# Eliminating the singularities of the second-order Breit term

At order $m\alpha^6$ the energy of a hydrogen $nS$ level contains the Breit Hamiltonian taken to second order of perturbation theory. For a point nucleus this term diverges. We split it into a second-order element that stays finite and a few expectation values that carry the whole divergence. These expectation values cancel against the first-order term of the same order, and the remainder is evaluated in closed form.

## 1. Premises and conventions

We use atomic units, $\hbar=m=e^2/4\pi\varepsilon_0=1$, so the unit of energy is $mc^2\alpha^2$. The momentum is $\mathbf p=-i\nabla$. Square brackets denote commutators and curly brackets anticommutators.

**Premise 1.** One electron obeys the Dirac equation in the static field of an infinitely heavy nucleus of unit charge and no magnetic moment. Coupling to the radiation field is not included.

**Premise 2.** The Coulomb potential is regularised by spreading the charge over a Gaussian of width $a$:

$$V(r)=-\frac{\operatorname{erf}(r/a)}{r},\qquad \nabla^2V=4\pi\rho,\qquad \rho=\frac{e^{-r^2/a^2}}{\pi^{3/2}a^3}. \tag{1}$$

This potential satisfies $|V|\le 1/r$ and, by Gauss's law, $|\nabla V|\le 1/r^2$. For $a>0$ the bound states are smooth and decay exponentially, so integrations by parts leave no boundary terms. We expand in $\alpha$ at fixed $a$ and take $a\to0$ afterwards.

**Premise 3.** The expansion is given by the Foldy–Wouthuysen Hamiltonian for a static potential, $H+\alpha^2A+\alpha^4B+\dots$, with

$$H=\frac{p^2}{2}+V,\qquad A=-\frac{p^4}{8}+\frac{\nabla^2V}{8}, \tag{2}$$

$$B=\frac{p^6}{16}+\frac{(\nabla V)^2}{8}+\frac{5}{128}\big[p^2,[p^2,V]\big]-\frac{3}{64}\{p^2,\nabla^2V\}. \tag{3}$$

Here $A$ is the Breit Hamiltonian for a fixed nucleus, made of the kinetic-energy correction and the Darwin term. The spin–orbit terms of $A$ and $B$ contain $\boldsymbol\sigma\cdot\mathbf L$, which annihilates spherically symmetric functions, and they are left out. The operators (2) and (3) preserve spherical symmetry. We therefore work in the space of spherically symmetric functions, where each bound level of $H$ is nondegenerate.

Let $\phi=R(r)/\sqrt{4\pi}$ be the real, normalised $nS$ eigenfunction, $H\phi=E\phi$, and write $\langle X\rangle=\langle\phi|X|\phi\rangle$. With the projector $P=|\phi\rangle\langle\phi|$, the reduced resolvent $G=1/(E-H)'$ is the Hermitian operator defined by

$$G\phi=0,\qquad G(H-E)=(H-E)G=-(1-P). \tag{4}$$

Rayleigh–Schrödinger perturbation theory gives the level as $mc^2\,[1+\alpha^2E+\alpha^4\langle A\rangle+\alpha^6E^{(6)}+\dots]$, where

$$E^{(6)}=\langle B\rangle+\Sigma,\qquad \Sigma=\langle A\,G\,A\rangle. \tag{5}$$

## 2. The transformation identity

Suppose a function $f$ is written as $f=\tilde f+(H-E)u$. By (4),

$$Gf=G\tilde f-(1-P)u .$$

Take the scalar product with $f=\tilde f+(H-E)u$. In the term $\langle u|(H-E)G|\tilde f\rangle$ use (4) again, and in the term quadratic in $u$ use $(H-E)P=0$. The result is

$$\langle f|G|f\rangle=\langle\tilde f|G|\tilde f\rangle-2\operatorname{Re}\langle u|(1-P)|\tilde f\rangle-\langle u|(H-E)|u\rangle. \tag{6}$$

The resolvent has dropped out of every term that contains $u$.

Now choose a Hermitian operator $Q$ and define the Hermitian operator $A'$ by

$$A=A'+\{H-E,\,Q\}. \tag{7}$$

Since $(H-E)\phi=0$, we have $A\phi=A'\phi+(H-E)Q\phi$. Projecting on $\phi$ gives $\langle A'\rangle=\langle A\rangle$, so the first-order energy is unchanged. Put $f=A\phi$, $\tilde f=A'\phi$ and $u=Q\phi$ in (6). The cross term is

$$2\operatorname{Re}\langle Q(1-P)A'\rangle=\langle QA'+A'Q\rangle-2\langle A'\rangle\langle Q\rangle,$$

and therefore

$$\boxed{\langle AGA\rangle=\langle A'GA'\rangle-\langle\{A',Q\}\rangle+2\langle A'\rangle\langle Q\rangle-\langle Q(H-E)Q\rangle.} \tag{8}$$

This identity holds for any Hermitian $Q$ for which its terms exist. We write $\Sigma'=\langle A'GA'\rangle$ and look for a $Q$ that keeps $\Sigma'$ finite as $a\to0$.

## 3. Choosing Q

The Schrödinger equation reads $p^2\phi=2(E-V)\phi$. Apply $p^2=-\nabla^2$ once more and use the product rule:

$$p^4\phi=4(E-V)^2\phi+2(\nabla^2V)\phi+4\nabla V\cdot\nabla\phi .$$

Inserting this in (2) gives

$$A\phi=-\tfrac12(E-V)^2\phi-\tfrac18(\nabla^2V)\phi-\tfrac12\nabla V\cdot\nabla\phi. \tag{9}$$

The middle term collects $-\tfrac14$ from the kinetic correction and $+\tfrac18$ from the Darwin term. As $a\to0$ it becomes a delta function at the nucleus, because $\nabla^2V\to4\pi\delta^3(\mathbf r)$.

For any smooth function $w$, the product rule and $(H-E)\phi=0$ give

$$(H-E)\,w\phi=-\tfrac12(\nabla^2w)\phi-\nabla w\cdot\nabla\phi. \tag{10}$$

With $w=V$ this contains the same term $(\nabla^2V)\phi$, so we try $Q=\lambda V$ with a real constant $\lambda$. Subtracting $\lambda$ times (10) from (9) yields

$$A'\phi=-\tfrac12(E-V)^2\phi+\left(\tfrac{\lambda}{2}-\tfrac18\right)(\nabla^2V)\phi+\left(\lambda-\tfrac12\right)\nabla V\cdot\nabla\phi .$$

The Laplacian term vanishes for $\lambda=\tfrac14$. From here on,

$$Q=\frac V4,\qquad A'\phi=-\tfrac12(E-V)^2\phi-\tfrac14\nabla V\cdot\nabla\phi. \tag{11}$$

Equation (11) gives the action of $A'$ on the eigenfunction $\phi$. That is enough to evaluate (8), since in each term $A'$ stands next to $\phi$.

## 4. The transformed second-order element is finite

In this section and the next, a subscript 0 marks the Coulomb problem with $V_0=-1/r$. The symbol $\|\cdot\|$ is the $L^2$ norm of a function or the norm of an operator, and $T=(1+p^2)^{1/2}$. We use the Hardy and Sobolev inequalities in three dimensions,

$$\|\chi/r\|\le2\|\nabla\chi\|,\qquad \sup|\chi|\le C\,\|T^2\chi\|,$$

where $C$ is a constant. Each holds for square-integrable $\chi$ whenever its right side is finite.

**The state and the resolvent converge.** The quantity $\|V-V_0\|^2=4\pi\int_0^\infty\operatorname{erfc}^2(r/a)\,dr$ is proportional to $a$. Sobolev's inequality then gives $\|(V-V_0)T^{-2}\|\to0$. Kato's perturbation theory applies to an isolated nondegenerate eigenvalue under such a relatively bounded perturbation. It gives

$$E\to E_0,\qquad \|T^2(\phi-\phi_0)\|\to0,\qquad \|T^2(G-G_0)\|\to0,$$

with $T^2G_0$ bounded. By Sobolev's inequality, $\phi\to\phi_0$ uniformly. By Hardy's inequality, applied to $\phi-\phi_0$ and to each component of its gradient, $\phi/r$ and $\nabla\phi/r$ converge in norm.

**The source converges.** Write (11) as $A'\phi=-\tfrac12E^2\phi+g/r$, where

$$g=E\,(rV)\,\phi-\tfrac12(rV)^2\,\frac{\phi}{r}-\tfrac14\,(r^2\nabla V)\cdot\frac{\nabla\phi}{r}.$$

By Premise 2 the factors $rV$ and $r^2\nabla V$ are bounded in magnitude by 1, and they converge at each $r>0$. They multiply functions that converge in norm. Dominated convergence shows that $g$ tends in norm to a square-integrable function $g_0$.

**The operator between the sources converges.** Because $G\phi=0$,

$$\Sigma'=\langle g|M|g\rangle,\qquad M=\frac1r\,G\,\frac1r=\Big(\frac1r\,T^{-1}\Big)\,(TGT)\,\Big(T^{-1}\frac1r\Big).$$

The outer factors are bounded operators by Hardy's inequality. For a Hermitian operator $X$, the interpolation inequality $\|TXT\|\le\|T^2X\|$ holds. Taking $X=G_0$ and then $X=G-G_0$ shows that $M$ converges in norm to a bounded operator $M_0$. Hence

$$\lim_{a\to0}\Sigma'=\langle g_0|M_0|g_0\rangle \tag{12}$$

is finite. The element $\Sigma'$ can thus be computed with the Coulomb wave function and the Coulomb resolvent, without a regulator.

## 5. The divergences sit in first-order operators

Define two expectation values,

$$D=\langle(\nabla V)^2\rangle,\qquad K=\int V^2(\nabla\phi)^2\,d^3r .$$

Multiply (10) by $w\phi$ and integrate. The last term becomes $-\tfrac12\int w\nabla w\cdot\nabla(\phi^2)\,d^3r$. Integrating it by parts cancels the term with $\nabla^2w$ and leaves

$$\langle w(H-E)w\rangle=\tfrac12\langle(\nabla w)^2\rangle. \tag{13}$$

With $w=V/4$, this gives $\langle Q(H-E)Q\rangle=D/32$.

The anticommutator follows from (11):

$$\langle\{A',Q\}\rangle=\tfrac12\langle V\phi|A'\phi\rangle=-\tfrac14\langle V(E-V)^2\rangle-\tfrac18J,$$

where $J=\int V\phi\,\nabla V\cdot\nabla\phi\,d^3r$. To reduce $J$, write it as $\tfrac14\int\nabla(V^2)\cdot\nabla(\phi^2)\,d^3r$ and integrate by parts. The Schrödinger equation gives $\nabla^2(\phi^2)=2(\nabla\phi)^2-4(E-V)\phi^2$, so

$$J=-\tfrac14\int V^2\,\nabla^2(\phi^2)\,d^3r=\langle V^2(E-V)\rangle-\tfrac12K. \tag{14}$$

The remaining term of (8) is $2\langle A'\rangle\langle Q\rangle=\tfrac12\langle A\rangle\langle V\rangle$. Collecting powers of $V$, we obtain

$$\boxed{\begin{aligned}\Sigma={}&\Sigma'-\frac{D}{32}+\frac{\langle V^3\rangle}{8}\\&+\frac{E^2}{4}\langle V\rangle-\frac{3E}{8}\langle V^2\rangle-\frac{K}{16}+\frac12\langle A\rangle\langle V\rangle.\end{aligned}} \tag{15}$$

Every term in the second line converges. For $\langle V\rangle$, $\langle V^2\rangle$ and $K$ this follows from the norm convergence of $\phi/r$ and $\nabla\phi/r$. For $\langle A\rangle$ it follows from $\langle A\rangle=-\tfrac12E^2+\langle\phi/r|g\rangle$.

The two other expectation values diverge. Substitute $r=ax$ and set $v(x)=-\operatorname{erf}(x)/x$. Uniform convergence of $R$ gives

$$aD=\int_0^\infty R(ax)^2\,x^2\Big(\frac{dv}{dx}\Big)^2dx\;\longrightarrow\;R_0(0)^2\sqrt{\frac2\pi}.$$

The constant comes from one integration by parts, which turns $\int_0^\infty x^2(dv/dx)^2dx$ into $(4/\sqrt\pi)\int_0^\infty x\operatorname{erf}(x)\,e^{-x^2}dx=\sqrt{2/\pi}$. In $\langle V^3\rangle=-\int_0^\infty R^2\operatorname{erf}^3(r/a)\,dr/r$, the error function cuts off the logarithmic integral at $r\sim a$. The leading behaviour is therefore

$$D\sim\sqrt{\frac2\pi}\,\frac{R_0(0)^2}{a},\qquad \langle V^3\rangle\sim-R_0(0)^2\ln\frac1a. \tag{16}$$

Thus $\Sigma$ diverges as $-1/a$ times a positive constant, and its whole divergence is contained in $-D/32+\langle V^3\rangle/8$.

No other multiple of $V$ gives a finite second-order element. For general $\lambda$ the source is (11) plus $(\tfrac14-\lambda)(H-E)V\phi$. By (6) and (13), its second-order element contains $-\tfrac12(\tfrac14-\lambda)^2D$. The cross term is built from $\langle V^3\rangle$ and convergent quantities, so it grows at most logarithmically and cannot cancel the $1/a$.

## 6. Cancellation against the first-order term

We reduce $\langle B\rangle$ to the same expectation values. The term $(\nabla V)^2/8$ in (3) gives $D/8$ directly, and three terms remain.

**The sixth power of the momentum.** With $w=E-V$ we have $p^2\phi=2w\phi$ and $p^2=2(H-E)+2w$. Equation (13) then gives

$$\langle p^6\rangle=4\langle w\,p^2\,w\rangle=4D+8\langle(E-V)^3\rangle .$$

**The double commutator.** In an eigenstate, $\langle[H,X]\rangle=0$. The term with $H$ in the outer $p^2=2(H-V)$ therefore drops out. Since $[V,[p^2,V]]=2(\nabla V)^2$,

$$\big\langle[p^2,[p^2,V]]\big\rangle=-4D .$$

**The anticommutator.** Letting $p^2$ act on the adjacent $\phi$ gives

$$\langle\{p^2,\nabla^2V\}\rangle=4E\langle\nabla^2V\rangle-4\langle V\nabla^2V\rangle .$$

Integrating $J=\tfrac12\int V\nabla V\cdot\nabla(\phi^2)\,d^3r$ by parts gives $J=-\tfrac12D-\tfrac12\langle V\nabla^2V\rangle$. Comparison with (14) shows that

$$\langle V\nabla^2V\rangle=K-D-2E\langle V^2\rangle+2\langle V^3\rangle .$$

Insert these results in (3). The coefficient of $D$ is $\tfrac14+\tfrac18-\tfrac5{32}-\tfrac3{16}=\tfrac1{32}$, and that of $\langle V^3\rangle$ is $-\tfrac12+\tfrac38=-\tfrac18$. In full,

$$\begin{aligned}\langle B\rangle={}&\frac{D}{32}-\frac{\langle V^3\rangle}{8}+\frac{E^3}{2}-\frac{3E^2}{2}\langle V\rangle\\&+\frac{9E}{8}\langle V^2\rangle+\frac{3K}{16}-\frac{3E}{16}\langle\nabla^2V\rangle.\end{aligned} \tag{17}$$

In the sum of (15) and (17), $D$ and $\langle V^3\rangle$ cancel at every $a>0$:

$$E^{(6)}=\Sigma'+F, \tag{18}$$

$$F=\frac{E^3}{2}-\frac{5E^2}{4}\langle V\rangle+\frac{3E}{4}\langle V^2\rangle+\frac K8-\frac{3E}{16}\langle\nabla^2V\rangle+\frac12\langle A\rangle\langle V\rangle. \tag{19}$$

By (1) and uniform convergence, $\langle\nabla^2V\rangle\to R_0(0)^2$. Every term of (18) and (19) therefore has a finite limit.

## 7. Evaluation for hydrogen nS

We now set $a=0$, drop the subscript 0, and write $R_r=dR/dr$. Scalar products of radial functions carry the weight $r^2dr$. The standard Coulomb values are

$$E=-\frac1{2n^2},\qquad \Big\langle\frac1r\Big\rangle=\frac1{n^2},\qquad \Big\langle\frac1{r^2}\Big\rangle=\frac2{n^3},\qquad R(0)^2=\frac4{n^3}.$$

Writing $RR_r=\tfrac12\,d(R^2)/dr$ and integrating by parts gives three integrals,

$$\int_0^\infty RR_r\,dr=-\frac2{n^3},\qquad \int_0^\infty rRR_r\,dr=-\frac1{n^3},\qquad \int_0^\infty r^2RR_r\,dr=-\frac1{n^2}. \tag{20}$$

To find $K=\int_0^\infty R_r^2\,dr$, multiply the radial equation

$$R_{rr}+\frac2rR_r+2\Big(E+\frac1r\Big)R=0$$

by $rR_r$ and integrate over $dr$. The first two terms give $(-\tfrac12+2)K$, and (20) supplies the others. Hence $\tfrac32K=4/n^3+2E/n^3$, or

$$K=\frac{8}{3n^3}-\frac{2}{3n^5}. \tag{21}$$

### The finite second-order element

Differentiating the radial equation with respect to $r$ gives

$$(H-E)R_r=-\frac{R_r+R}{r^2}. \tag{22}$$

The function $R_r$ and its derivative are bounded at the origin, so (22) contains no delta function. Equation (11) now reads $A'R=-\tfrac12(E+1/r)^2R-R_r/4r^2$. Eliminating $R_r/r^2$ with (22) turns it into

$$A'R=WR+\tfrac14(H-E)R_r,\qquad W=-\frac{E^2}{2}-\frac Er-\frac1{4r^2}. \tag{23}$$

Projection on $R$ gives the first-order Breit energy,

$$\langle A\rangle=\langle W\rangle=-\frac1{2n^3}+\frac3{8n^4}. \tag{24}$$

Equation (23) has the form required by (6), with $\tilde f=WR$ and $u=R_r/4$. The products with $WR$ exist by the argument of Section 4, because $rWR$ is square integrable. Thus

$$\Sigma'=\langle WGW\rangle-\tfrac12\langle R_r|(1-P)|WR\rangle-\tfrac1{16}\langle R_r|(H-E)|R_r\rangle. \tag{25}$$

The first term is the coefficient of $\epsilon^2$ in the eigenvalue of $H+\epsilon W$. By Hardy's inequality, $W$ is bounded relative to $H$ as a quadratic form, so this eigenvalue is analytic near $\epsilon=0$. The operator $H+\epsilon W$ is a radial Coulomb Hamiltonian with charge $1+\epsilon E$, a constant shift $-\epsilon E^2/2$, and a centrifugal term with $\ell(\ell+1)=-\epsilon/2$. The root that vanishes at $\epsilon=0$ is $\ell=-\epsilon/2-\epsilon^2/4+\dots$, and the level with $n-1$ radial nodes is

$$\mathcal E(\epsilon)=-\frac{(1+\epsilon E)^2}{2(n+\ell)^2}-\frac{\epsilon E^2}{2}.$$

Expanding to second order in $\epsilon$ gives

$$\langle WGW\rangle=-\frac1{4n^3}-\frac3{8n^4}+\frac1{2n^5}-\frac1{8n^6}.$$

For the second term of (25), the integrals (20) give $\langle R_r|WR\rangle=1/2n^3-1/2n^5+1/8n^6$ and $\langle R_r|R\rangle=-1/n^2$. Subtracting $\langle R_r|R\rangle\langle W\rangle$ from the first of these leaves

$$\langle R_r|(1-P)|WR\rangle=\frac1{2n^3}-\frac1{n^5}+\frac1{2n^6}.$$

For the third term, (20)–(22) give

$$\langle R_r|(H-E)|R_r\rangle=-K+\frac2{n^3}=-\frac2{3n^3}+\frac2{3n^5}.$$

Inserting the three terms in (25), we find

$$\boxed{\Sigma'=-\frac{11}{24n^3}-\frac3{8n^4}+\frac{23}{24n^5}-\frac3{8n^6}.} \tag{26}$$

### The energy at sixth order

The Coulomb values, together with (21) and (24), reduce (19) to

$$F=\frac1{3n^3}-\frac5{24n^5}+\frac1{16n^6}. \tag{27}$$

Adding (26) gives

$$E^{(6)}=-\frac1{8n^3}-\frac3{8n^4}+\frac3{4n^5}-\frac5{16n^6}. \tag{28}$$

This equals the coefficient of $\alpha^6$ in the Dirac energy of the $nS_{1/2}$ level of a point nucleus,

$$\frac{E_{\rm Dirac}}{mc^2}=\left[1+\frac{\alpha^2}{\big(n-1+\sqrt{1-\alpha^2}\,\big)^2}\right]^{-1/2}. \tag{29}$$

The magnitudes of $\Sigma'$, $F$ and their sum $E^{(6)}$, from (26)–(28), are plotted on a logarithmic scale against $n$, which is treated as continuous to draw the curves. At every level shown, the negative element $\Sigma'$ outweighs the positive remainder $F$, so the sum is negative and smaller in magnitude than either part. The points give the magnitude of the coefficient of $\alpha^6$ in the Dirac energy (29) and lie on the curve for the sum.

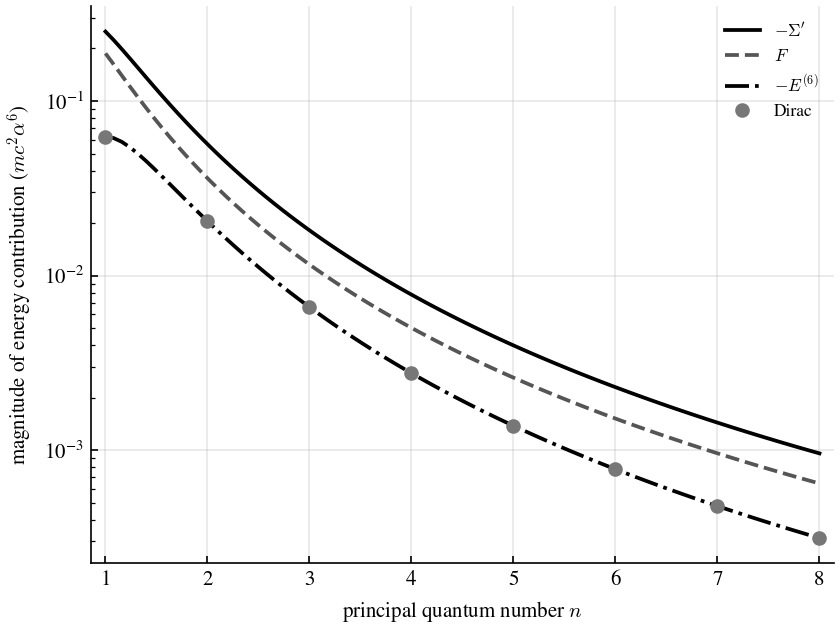

## 8. Numerical illustration: the first excited S level

For $n=2$ the radial function is $R=(1-r/2)\,e^{-r/2}/\sqrt2$, and (24) gives $\langle A\rangle=$ -0.0390625. Substitution shows that

$$\psi=\frac{e^{-r/2}}{\sqrt2}\left[-\frac12\Big(1-\frac r2\Big)\ln r-\frac{5r}{16}+\frac{r^2}{32}\right]$$

solves $(E-H)\psi=(A'-\langle A\rangle)R$. Its singularity at the origin is logarithmic, so its gradient is square integrable and $GA'R=(1-P)\psi$. The second-order element is then a single convergent integral,

$$\Sigma'=\int_0^\infty\psi\,\big(A'-\langle A\rangle\big)R\;r^2\,dr .$$

Quadrature gives -0.0566406, and the closed form (26) gives -0.0566406.

The table lists this element and the six terms of (19). To convert a contribution to a frequency, multiply it by $mc^2\alpha^6/h=$ 18.658 MHz, with $m$ the electron mass and $h$ Planck's constant.

| Term | In units of $mc^2\alpha^6$ | Frequency (kHz) |
|---|---|---|
| $\Sigma'$ | -0.0566406 | -1056.80 |
| $E^3/2$ | -0.0009766 | -18.22 |
| $-5E^2\langle V\rangle/4$ | 0.0048828 | 91.10 |
| $3E\langle V^2\rangle/4$ | -0.0234375 | -437.30 |
| $K/8$ | 0.0390625 | 728.83 |
| $-3E\langle\nabla^2V\rangle/16$ | 0.0117188 | 218.65 |
| $\langle A\rangle\langle V\rangle/2$ | 0.0048828 | 91.10 |
| Sum, $E^{(6)}$ | -0.0205078 | -382.64 |

The coefficient of $\alpha^6$ in (29) at $n=2$ is -0.0205078, equal to the sum. Under Premises 1–3, the terms of order $m\alpha^6$ lower this level by 382.64 kHz.